APPENDIX. HEIKES FORMULA FOR SMALL POLARONS WITH SPIN AND ORBITAL DEGENERACY

1. Conventions and premises

Let q be the signed charge of a carrier, e > 0 the elementary charge, k the Boltzmann constant and φ the electrostatic potential. The electrochemical potential of the carriers is μ̄ = μ + qφ, where μ is their chemical potential. The Seebeck coefficient S is defined at zero electric current by

−∇(μ̄/q) = S ∇T.    (1)

With V = μ̄/q as the voltage, this means S = −(V_hot − V_cold)/(T_hot − T_cold) for a small temperature difference.

The derivation rests on five premises.

(a) There are N equivalent sites and n carriers, so that c = n/N is the number of carriers per site. A site is empty or holds one carrier. Carriers interact through this exclusion alone. Double occupation is admitted in Section 5.

(b) An empty site has g_emp internal states of equal energy, and an occupied site has g_occ. Each number is the product of a spin multiplicity and an orbital multiplicity. All other internal states lie so far above kT that their weight is set to zero. Couplings between the internal states of different sites are small compared with kT and are set to zero.

(c) Each site has a classical vibrational coordinate x with stiffness K, measured from its equilibrium value on an empty site. Its potential energy is Kx²/2 when the site is empty and Kx²/2 − Ax + ε when it is occupied. The constants A, K and ε are the same for all internal states and do not depend on temperature.

(d) The polaron bandwidth is small compared with kT. The limit bandwidth/kT → 0 is taken in the equilibrium free energy, from which the transfer between sites is therefore omitted. Transfer enters the hopping rate in lowest order, by Fermi's golden rule. Between hops, the coordinate and the internal states of each site equilibrate at the local temperature.

(e) Uniform doping and local charge neutrality keep c uniform and independent of temperature. The occupations of different sites are statistically independent.

2. Chemical potential

Completing the square for an occupied site gives

Kx²/2 − Ax + ε = K(x − x₀)²/2 + ε − E_b,  x₀ = A/K,  E_b = (A²/K)/2.    (2)

A carrier thus shifts the oscillator by x₀ and lowers the energy by the polaron binding energy E_b. The stiffness is unchanged, so the vibrational free energy F_vib does not depend on n.

The n occupied sites can be chosen in N!/[n!(N − n)!] ways. Each choice leaves g_occ internal states on every occupied site and g_emp on every empty one. The number of configurations is

Ω(n) = N!/[n!(N − n)!] · g_occⁿ · g_emp^(N−n).    (3)

All of them have the same energy, and the free energy is

F(n) = F_vib + n(ε − E_b) − kT ln Ω(n).    (4)

The chemical potential is the cost of one more carrier, μ = F(n+1) − F(n). From (3),

Ω(n+1)/Ω(n) = (g_occ/g_emp)(N − n)/(n + 1).    (5)

For N → ∞ at fixed c, the last fraction tends to (1 − c)/c. Hence

μ = ε − E_b − kT ln[(g_occ/g_emp)(1 − c)/c].    (6)

3. Hopping between sites at different temperatures

Equation (6) does not yet give S, because the electrostatic potential at zero current is still unknown. It follows from the hopping rates.

Consider neighbouring sites i and j at temperatures T_i and T_j, and let Δ = q(φ_j − φ_i). A carrier on i hops to j while the coordinates stay fixed. The energy after the hop minus the energy before it is

G = A(x_i − x_j) + Δ.    (7)

Before the hop, x_i has mean x₀ and variance kT_i/K, while x_j has mean 0 and variance kT_j/K. These are the classical thermal distributions of two independent harmonic oscillators. A linear combination of independent Gaussian variables is Gaussian, so G is Gaussian. Since Ax₀ = 2E_b and A²/K = 2E_b,

mean of G = 2E_b + Δ,  variance of G = 2E_b k(T_i + T_j).    (8)

The golden rule requires G = 0. The rate is therefore 2πτ²/ħ times the probability density of G at zero:

w_ij = (2πτ²/ħ) [4πE_b k(T_i + T_j)]^(−1/2) exp{−(2E_b + Δ)²/[4E_b k(T_i + T_j)]}.    (9)

Here τ² is the squared transfer matrix element, averaged over initial and summed over final internal states. With the carrier on i, the pair has g_occ g_emp joint internal states a. With the carrier on j, it has equally many joint states b. Thus

τ² = Σ_ab |t_ba|²/(g_occ g_emp).    (10)

For the reverse hop, t_ba is replaced by t_ab. The Hamiltonian is Hermitian, so |t_ab| = |t_ba| and τ² is the same in both directions. The degeneracies do not favour either direction of hopping.

The reverse rate w_ji follows from (9) by exchanging T_i with T_j and changing the sign of Δ. The sum T_i + T_j is unchanged by the exchange. Dividing the two rates gives

w_ij/w_ji = exp{−2Δ/[k(T_i + T_j)]}.    (11)

At equal temperatures this is the detailed-balance ratio exp(−Δ/kT). At Δ = 0 and equal temperatures, the exponent in (9) becomes −(E_b/2)/(kT), which identifies the activation energy in the exponential as E_a = E_b/2.

4. Zero current and the Seebeck coefficient

By premise (e), the net number of carriers passing from i to j per unit time is

I_ij = c(1 − c)(w_ij − w_ji).    (12)

For 0 < c < 1 this vanishes when w_ij = w_ji, which by (11) requires Δ = 0. The temperature difference alone drives no current at uniform c, because the hot and the cold site enter the rate symmetrically. At zero current the electrostatic potential is therefore uniform, and ∇μ̄ = ∇μ.

The chemical potential varies in space through T, since c, ε and E_b are uniform. Differentiating (6) gives

∇μ = −k ln[(g_occ/g_emp)(1 − c)/c] ∇T.    (13)

Comparison with (1) yields the Heikes formula with degeneracy:

S = (k/q) ln[(g_occ/g_emp)(1 − c)/c].    (14)

Neither T nor E_a appears. The binding energy E_b = 2E_a drops out twice: as a constant in the derivative of μ, and through the symmetry of the rates under exchange of the two temperatures.

Writing each degeneracy as a product of a spin factor and an orbital factor splits the logarithm in (14) into a spin term, an orbital term and the configurational term ln[(1 − c)/c]. A twofold orbital degeneracy confined to the empty site, for example, changes S by −(k/q) ln 2.

5. Spin-1/2 carriers and double occupation

Now let each site have one orbital that can hold two carriers of opposite spin, and let the empty site be nondegenerate. Transfer conserves spin and has the same amplitude for both spins. A site with m carriers has the coupling energy −Amx, and a doubly occupied site also has the repulsion U₀. Relaxation of the coordinate contributes −m²E_b. Relative to two separate polarons, a doubly occupied site therefore costs

U = U₀ − 2E_b.    (15)

This relaxed repulsion U is the quantity to compare with kT.

With z = exp[(μ − ε + E_b)/kT], the partition function of one site, apart from its common vibrational factor, is

Z = 1 + 2z + z² exp(−U/kT).    (16)

The mean number of carriers per site is

c = z ∂ln Z/∂z = [2z + 2z² exp(−U/kT)]/Z.    (17)

Case U ≫ kT, with 0 < c < 1. Setting exp(−U/kT) = 0 gives c = 2z/(1 + 2z), and so 1/z = 2(1 − c)/c. Double occupation is excluded, and Sections 3 and 4 apply with g_occ = 2 and g_emp = 1:

S = (k/q) ln[2(1 − c)/c].    (18)

Case |U| ≪ kT, with 0 < c < 2. The limit is taken by setting U = 0. Then Z = (1 + z)², and the two spin orbitals of a site are filled independently, each with probability c/2. Equation (17) gives c = 2z/(1 + z), and so 1/z = (2 − c)/c.

The rates must be checked again, because a hop may now start from or end on a doubly occupied site. Let sites i and j hold m_i and m_j carriers before the hop. Their mean coordinates are m_i x₀ and m_j x₀, and the mean energy change at fixed coordinates is

2E_b(m_i − m_j) + U₀(m_j − m_i + 1) + Δ = 2E_b + U(m_j − m_i + 1) + Δ.    (19)

At U = 0 this equals 2E_b + Δ for every allowed hop. The variance in (8) does not depend on the occupations, so (9) and (11) hold unchanged. For each spin, the current is (c/2)(1 − c/2)(w_ij − w_ji), which again vanishes at Δ = 0. With μ = ε − E_b + kT ln z and z independent of T at fixed c, (1) gives

S = (k/q) ln[(2 − c)/c].    (20)

6. Illustration: holes in La₁₋ₓCaₓMnO₃

The formula is now applied to a model of La₁₋ₓCaₓMnO₃ that satisfies premises (a) to (e). Formal charges La³⁺, Ca²⁺ and O²⁻ require a mean manganese charge of 3 + x. With Mn³⁺ and Mn⁴⁺ as the two charge states, a fraction x of the manganese sites is Mn⁴⁺. Taking Mn³⁺ as the empty site and Mn⁴⁺ as the site occupied by a hole gives q = +e and c = x.

Both ions are taken in their high-spin states. Mn⁴⁺ has three d electrons with parallel spins, total spin 3/2 and multiplicity 4. Mn³⁺ has four, total spin 2 and multiplicity 5. The model assumes one accessible orbital state on each ion, the orbital degeneracy of Mn³⁺ being lifted by a splitting large compared with kT. Hence g_occ/g_emp = 4/5, and (14) becomes

S = (k/e) ln[(4/5)(1 − x)/x].    (21)

Counting electrons instead gives the same result. The carriers then sit on Mn³⁺, with q = −e, concentration 1 − x and degeneracy ratio 5/4. Both the prefactor and the logarithm change sign.

For x = 0.2, with k/e = 86.2 µV/K, the two contributions are

configurational term: (k/e) ln[(1 − x)/x] = 119 µV/K,
spin term: (k/e) ln(4/5) = −19.2 µV/K,
sum: S = 100 µV/K.

With one end 10 K hotter than the other, the voltage V_hot − V_cold is −1.00 mV. In this model S changes sign where (4/5)(1 − x)/x = 1, that is, at x = 0.444; without the spin term the sign change would lie at x = 0.500.

The full Seebeck coefficient lies below the configurational term by the same 19.2 µV/K at every composition, as the plot of both against x shows for the fixed degeneracy ratio 4/5. Both fall steeply towards either end of the plotted range and more gently in the middle, where the constant offset moves the zero of S from x = 1/2 to x = 4/9.

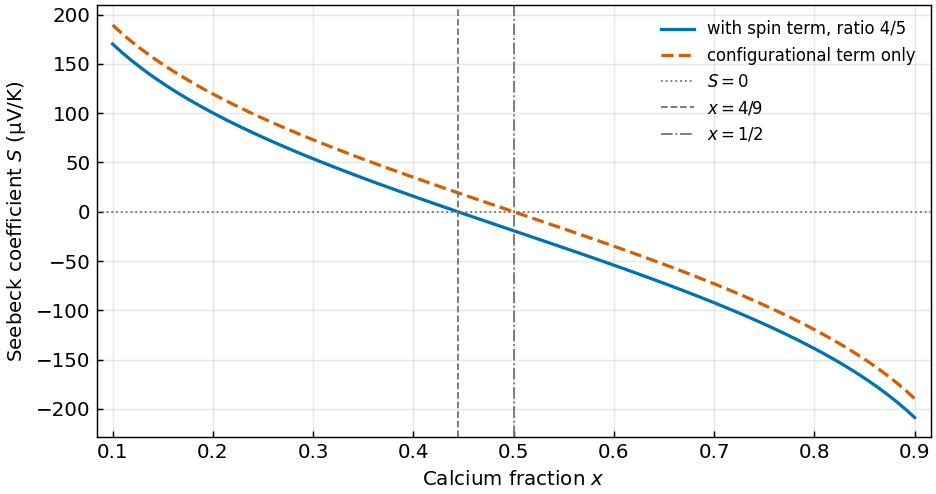

